## Peak of an irreversible palladium sweep

**Lecturer:** Here is the problem. A flat electrode stands in a still bath in which all Pd(II) is held in one ammine complex, at a bulk concentration $c^*$ of 10 mol m⁻³ and a temperature $T$ of 298.15 K. The overall reaction is

$$\mathrm{[Pd(NH_3)_4]^{2+} + 2e^- \to Pd + 4\,NH_3}, \qquad n=2 .$$

The potential $E$, read against a fixed reference electrode, is swept in the negative direction at a rate $v>0$. The deposition flux is $k(E)$ times the surface concentration of the complex, with

$$k(E)=k_r\,e^{-\alpha FE/(RT)} .$$

The model uses assumed parameters: $\alpha$ = 0.5, a diffusion coefficient $D$ = 6 × 10⁻⁶ cm² s⁻¹, and $k_r$ = 100 nm s⁻¹, the rate constant at $E=0$.

1. Find the peak current density $j_p$ and peak potential $E_p$ at $v$ = 20 mV s⁻¹.
2. Find both at 200 mV s⁻¹.

Cathodic current density counts as positive. Further premises:

- Supporting electrolyte removes migration, and free ammonia is in excess.
- Dissolution of Pd, side reactions, charging current and ohmic drop are left out.
- The electrode area stays constant.
- The sweep comes from so far positive that $k\to0$ and the bath is uniform as $t\to-\infty$.

**Student:** I object already. $k$ grows exponentially during the sweep. Why should there be a peak at all?

**Lecturer:** Because the flux is a product, and the other factor falls. Let us calculate it. With $E$ falling linearly in time, $k$ grows as $e^{bt}$, where

$$b=\frac{\alpha Fv}{RT}.$$

The unit of $b$ is (C mol⁻¹)(V s⁻¹)/(J mol⁻¹) = s⁻¹. So $\sqrt{Db}$ is a velocity, and we can measure $k$ in it:

$$u=\frac{k}{\sqrt{Db}}=e^{bt},$$

with $t=0$ placed at the moment when $k=\sqrt{Db}$.

**Student:** You still need the concentration profile.

**Lecturer:** At distance $x$ from the electrode, try

$$c(x,t)=c^*\Big[1-\sum_{m\ge1}A_m\,e^{mbt-x\sqrt{mb/D}}\Big].$$

Each term satisfies $\partial c/\partial t=D\,\partial^2c/\partial x^2$, since both sides produce the factor $mb$. Each term also vanishes far from the electrode and at $t\to-\infty$. What remains is the surface condition, diffusive supply equals deposition:

$$D\,\frac{\partial c}{\partial x}\Big|_{x=0}=k\,c(0,t).$$

Insert the profile and divide by $c^*\sqrt{Db}$:

$$\sum_{m\ge1}\sqrt m\,A_m u^m=u\Big(1-\sum_{m\ge1}A_m u^m\Big).$$

Now compare powers of $u$.

**Student:** The first power gives $A_1=1$. The power $m+1$ gives $\sqrt{m+1}\,A_{m+1}=-A_m$. So $A_m=(-1)^{m-1}/\sqrt{m!}$.

**Lecturer:** Then the surface concentration, as a fraction of the bulk value, is

$$s(u)=\frac{c(0,t)}{c^*}=\sum_{m\ge0}\frac{(-u)^m}{\sqrt{m!}} .$$

The ratio of successive terms has magnitude $u/\sqrt{m+1}$, which tends to zero, so the series converges for every $u$. Each deposited ion takes $n$ electrons, so the current density is

$$j=nFk\,c(0,t)=nFc^*\sqrt{Db}\;\chi(u),\qquad \chi(u)=u\,s(u).$$

**Student:** And the peak is where $d\chi/du=0$.

**Lecturer:** Yes. Solving that numerically gives $u_p$ = 2.18, with a negative second derivative, and $\chi_p=\chi(u_p)$ = 0.4958. For comparison, $\chi(1)$ = 0.439 before the peak and $\chi(3)$ = 0.488 after it. Therefore

$$\boxed{\,j_p=\chi_p\,nFc^*\sqrt{\frac{\alpha FDv}{RT}}\,}$$

**Student:** So the surface has run out of palladium at the peak.

**Lecturer:** Evaluate $s(u_p)=\chi_p/u_p$. It is 22.7 % of the bulk concentration, so the surface is not empty. The condition $d(us)/du=0$ can be written

$$\frac{d\ln s}{d\ln u}=-1 .$$

At the peak, the relative rise of $k$ is matched by an equal relative fall of the surface concentration. That answers your first objection too.

The balance between rising $k$ and falling surface concentration appears when $\chi(u)$ and $s(u)$ are plotted together against $u$, which grows during the sweep. The surface concentration falls throughout, while the current climbs to its maximum at $u_p$ = 2.18 and then declines slowly. In these scaled variables the curves contain no separate values of $v$, $D$, $\alpha$ or $k_r$.

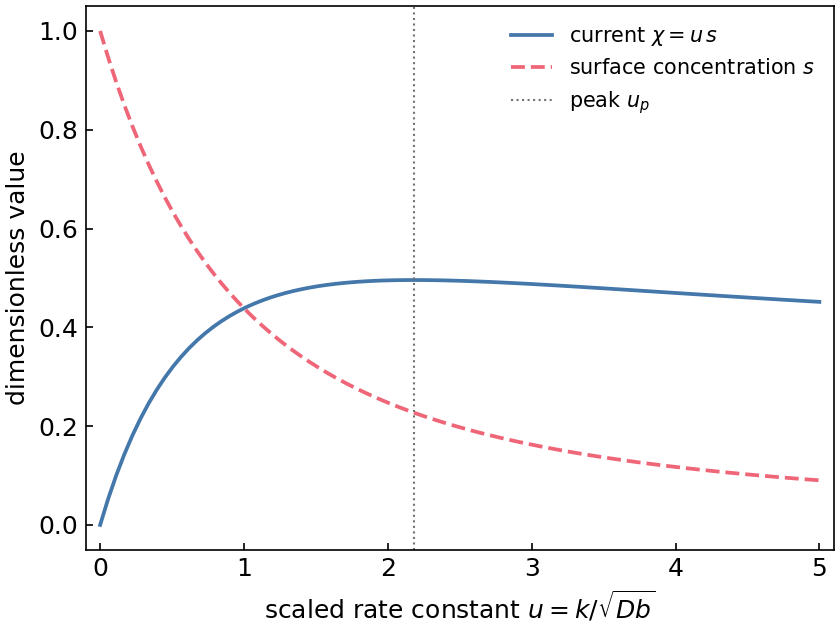

**Student:** Then I object to the electron count. Two electrons are transferred, so $n$ should also stand under the root.

**Lecturer:** Look at where the root came from. It contains $b$, the logarithmic growth rate of $k$. Our rate law has $\alpha F E/(RT)$ in its exponent, without $n$, so $b$ has no $n$ either. The factor $n$ enters once, when ions are converted to charge.

**Student:** Fine. Numbers for the slow sweep.

**Lecturer:** In order:

- $b$ = 0.389 s⁻¹
- $\sqrt{Db}$ = 0.00153 cm s⁻¹
- $nFc^*$ = 1.93 C cm⁻³

The last two multiply to C cm⁻² s⁻¹, which is A cm⁻². With the factor $\chi_p$, $j_p$ = 1.46 mA cm⁻².

For the potential, set $k(E_p)=u_p\sqrt{Db}$ and take the logarithm:

$$E_p=-\frac{RT}{\alpha F}\,\ln\frac{u_p\sqrt{Db}}{k_r}.$$

Here $RT/(\alpha F)$ = 51.4 mV, and the logarithm of the dimensionless ratio is 5.81. So $E_p$ = −299 mV against the reference electrode.

**Student:** For the second sweep, $v$ is ten times larger. One decade in rate should cost one full Tafel decade, $\ln(10)\,RT/(\alpha F)$.

**Lecturer:** One decade in *which* rate? The peak needs $k=u_p\sqrt{Db}$, and $b$ is proportional to $v$.

**Student:** So $k$ at the peak has to grow by $\sqrt{10}$. Half a decade.

**Lecturer:** Hence

$$\boxed{\,\frac{dE_p}{d\log_{10}v}=-\frac{\ln(10)\,RT}{2\alpha F}\,}$$

which is −59.2 mV per decade here. The peak current density also grows by $\sqrt{10}$. The answers are:

| $v$ (mV s⁻¹) | $j_p$ (mA cm⁻²) | $E_p$ (mV) |
|---|---|---|
| 20 | 1.46 | −299 |
| 200 | 4.62 | −358 |

**Student:** One last complaint. The complex is supposed to be strong, yet its strength appears nowhere in $j_p$.

**Lecturer:** In this model, the binding can act through $k_r$ and $D$. Suppose that a change of complex lowers $k_r$ tenfold and leaves $D$, $\alpha$ and $c^*$ as they are. The boxed current contains no $k_r$, so $j_p$ stays the same. The formula for $E_p$ contains $\ln k_r$ with its full weight, so the peak moves by $-\ln(10)\,RT/(\alpha F)$ = −118 mV.

**Student:** So that is where my full Tafel decade belongs: to a tenfold change in $k_r$, with half of it for a tenfold change in $v$.